# Lateral smoothing of friction heat: margin comments on a two-site model

**What is being balanced.** The wafer is a plate of thickness $t$ and constant, isotropic conductivity $k$, unbounded along $x$ and uniform along $y$. Friction releases at its polished face the flux

$$q(x)=q_0+q_1\cos Kx,\qquad 0<q_1\le q_0,$$

steady in the frame of the wafer. Let $\theta$ be the temperature rise above surroundings held at one uniform temperature. The polished face loses $h_p\theta$ to pad and slurry, and the back face loses $h_b\theta$ to the carrier. Both coefficients are positive constants, and $h=h_p+h_b$.

"Thin" is the premise that $\theta$ does not depend on depth. The lateral heat current per unit length along $y$ is then $-kt\,\theta'$, and energy conservation gives

$$-kt\,\theta''+h\theta=q(x).\tag{1}$$

**Two sites are the fewest that can differ in temperature.** Cut the plate into strips of width $a=\pi/K$, centred alternately on the crests and troughs of $q$. All hot strips are equivalent, as are all cold ones, so the unknowns are two mean rises, $\theta_+$ and $\theta_-$. The cosine averages to $\pm2/\pi$ over a strip, so the mean fluxes are $q_\pm=q_0\pm2q_1/\pi$.

Write the current across one edge as $G(\theta_+-\theta_-)$, which defines the link conductance $G$ per unit length. Each strip has two edges. Integrating (1) over each strip gives

$$\begin{pmatrix}ha+2G&-2G\\-2G&ha+2G\end{pmatrix}\begin{pmatrix}\theta_+\\\theta_-\end{pmatrix}=a\begin{pmatrix}q_+\\q_-\end{pmatrix}.\tag{2}$$

The sum and difference of the rows decouple:

$$\frac{\theta_++\theta_-}{2}=\frac{q_0}{h},\qquad \theta_+-\theta_-=\frac{4q_1/\pi}{h+(4/a)\,G}.\tag{3}$$

Lateral conduction thus reduces the contrast and leaves the mean unchanged.

**The shape of the profile fixes the link.** The operator in (1) maps a constant to a constant and $\cos Kx$ to a multiple of itself. It therefore has a solution $\theta=\theta_0+\theta_1\cos Kx$. This is the unique bounded solution, because the homogeneous solutions $e^{\pm x/L}$, with $L=\sqrt{kt/h}$, have no bounded nonzero combination.

For this profile the current at the edge $x=a/2$ is $ktK\theta_1$, and the strip means differ by $4\theta_1/\pi$. The unknown amplitude cancels from their ratio:

$$G=\frac{\pi}{4}ktK,\qquad \frac{4}{a}\,G=ktK^2.$$

Inserting this in (3) gives

$$\boxed{\theta_1=\frac{q_1}{h\,(1+K^2L^2)},\qquad L=\sqrt{\frac{kt}{h}}.}\tag{4}$$

Direct substitution of the profile into (1) gives $(h+ktK^2)\theta_1=q_1$. The two-site model therefore reproduces the general thin-plate statement exactly, at any $K$.

**The link is not $kt/a$.** That choice assumes a linear temperature drop between strip centres, with the strip means placed there. It is too small by the factor $4/\pi^2$. It replaces $K^2L^2$ in (4) by $(4/\pi^2)\,K^2L^2$ and so overestimates the amplitude.

**The smoothing factor is a branching ratio.** A hot strip receives the excess heat $2q_1/K$ per unit length. Its faces shed an excess $2h\theta_1/K$, and its two edges pass $2kt K\theta_1$ to its neighbours. The fraction leaving through its own faces is

$$S=\frac{1}{1+K^2L^2},$$

and $1-S$ leaves sideways. The routes carry equal shares at the wavelength $\lambda=2\pi/K=2\pi L$. For $KL\gg1$ the amplitude tends to $q_1/(ktK^2)$, independent of $h$.

**Why $L$ is a healing length.** A line source of power $P$ per unit length gives $\theta=Pe^{-|x|/L}/(2hL)$: this solves (1) away from the source and carries $P/2$ to each side. Superposing such sources averages $q/h$ with an exponential weight of range $L$. For a cosine the average returns the same factor,

$$\int_{-\infty}^{\infty}\frac{e^{-|x|/L}}{2L}\cos Kx\,dx=S.$$

**What "thin" requires.** Let the temperature vary with depth $z$, measured from the polished face. Laplace's equation and the back-face condition $-k\,\partial_z\theta=h_b\theta$ make the modulated part proportional to

$$\left[\cosh K(t-z)+\frac{h_b}{kK}\sinh K(t-z)\right]\cos Kx.$$

The condition $-k\,\partial_z\theta+h_p\theta=q$ at $z=0$ then fixes the amplitude $\theta_s$ on the polished face:

$$\frac{q_1}{\theta_s}=h_p+\frac{h_b+ktK^2\tau}{1+b\tau},\qquad \tau=\frac{\tanh Kt}{Kt},\quad b=\frac{h_bt}{k}.\tag{5}$$

Since $0<\tau<1$, the right side lies between $(h+ktK^2)\,\tau/(1+b)$ and $h+ktK^2$. Hence

$$1<\frac{\theta_s}{\theta_1}<(1+b)\,Kt\coth Kt.$$

Equation (4) thus gives the face amplitude when $Kt\ll1$ and $b\ll1$; no condition on $KL$ is needed.

**Numbers.** Represent a sapphire wafer on a hard pad by a model plate, with the pad entering through $q$ and $h_p$. All parameters are assumed, and the results belong to the model: $k$ = 30 W/(m K), $t$ = 0.5 mm, $h_p$ = 2000 W/(m² K), $h_b$ = 1000 W/(m² K), $q_0$ = 12000 W/m² and $q_1$ = 6000 W/m².

Then $L$ = 2.24 mm and $b$ = 0.0167. The mean rise is 4 K. Without lateral conduction the amplitude would be 2 K; conduction halves it at $\lambda$ = 14.0 mm.

At $\lambda$ = 10 mm the entries of (2) are $ha$ = 15 W/(m K) and $G$ = 7.40 W/(m K). The solution is $\theta_+$ = 4.428 K and $\theta_-$ = 3.572 K. Multiplying the difference by $\pi/4$ gives 0.673 K, the value of (4) in the table.

| $\lambda$ (mm) | $Kt$ | $\theta_1$ from (4) (K) | $\theta_1$ with link $kt/a$ (K) | $\theta_s$ from (5) (K) |
|---|---|---|---|---|
| 100 | 0.0314 | 1.96 | 1.98 | 1.97 |
| 30 | 0.105 | 1.64 | 1.84 | 1.65 |
| 10 | 0.314 | 0.673 | 1.11 | 0.695 |
| 3 | 1.05 | 0.0872 | 0.202 | 0.117 |

At 10 mm the plate retains the fraction $S$ = 0.336 of the unsmoothed amplitude, and $\theta_s$ exceeds (4) by 3.4%. At 3 mm, where $Kt$ exceeds one and the thin-plate condition is violated, the excess is 34%.

The plot below follows the three amplitudes of the table over a continuous range of $\lambda$, with $k$, $t$, $h_p$, $h_b$ and $q_1$ held at the same values. The thin-plate amplitude (4) approaches $q_1/h$ at long wavelengths, is halved at $KL=1$ ($\lambda$ = 14.0 mm) and falls as $\lambda^2$ well below that wavelength, while the link $kt/a$ overestimates it throughout. The face amplitude $\theta_s$ stays close to (4) through the crossover at $KL=1$ and separates from it only as $\lambda$ decreases towards 3.14 mm, where $Kt=1$.

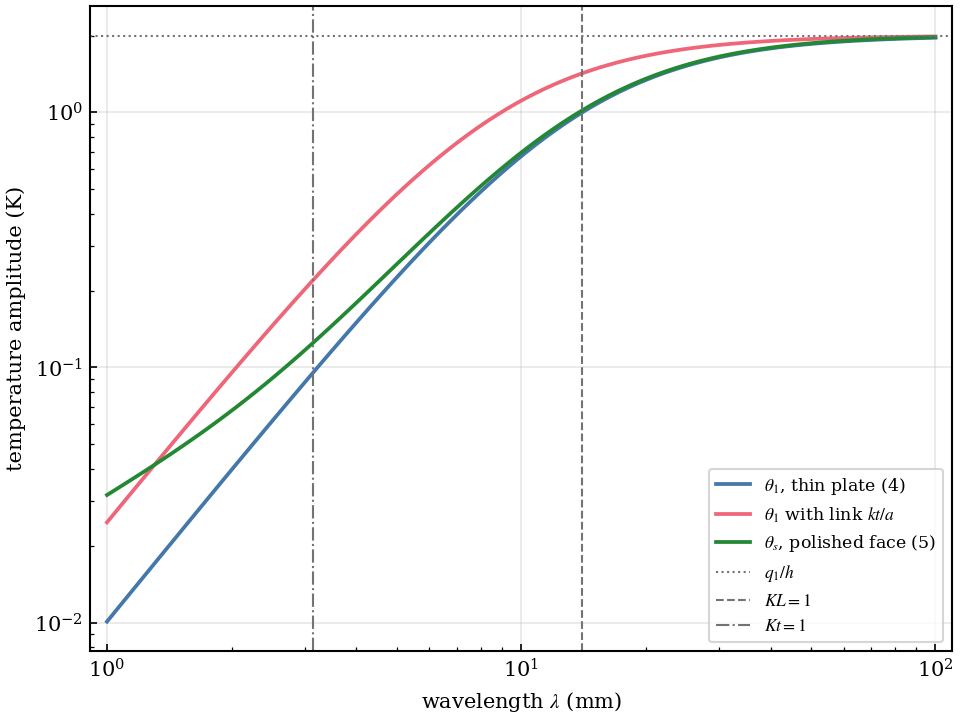

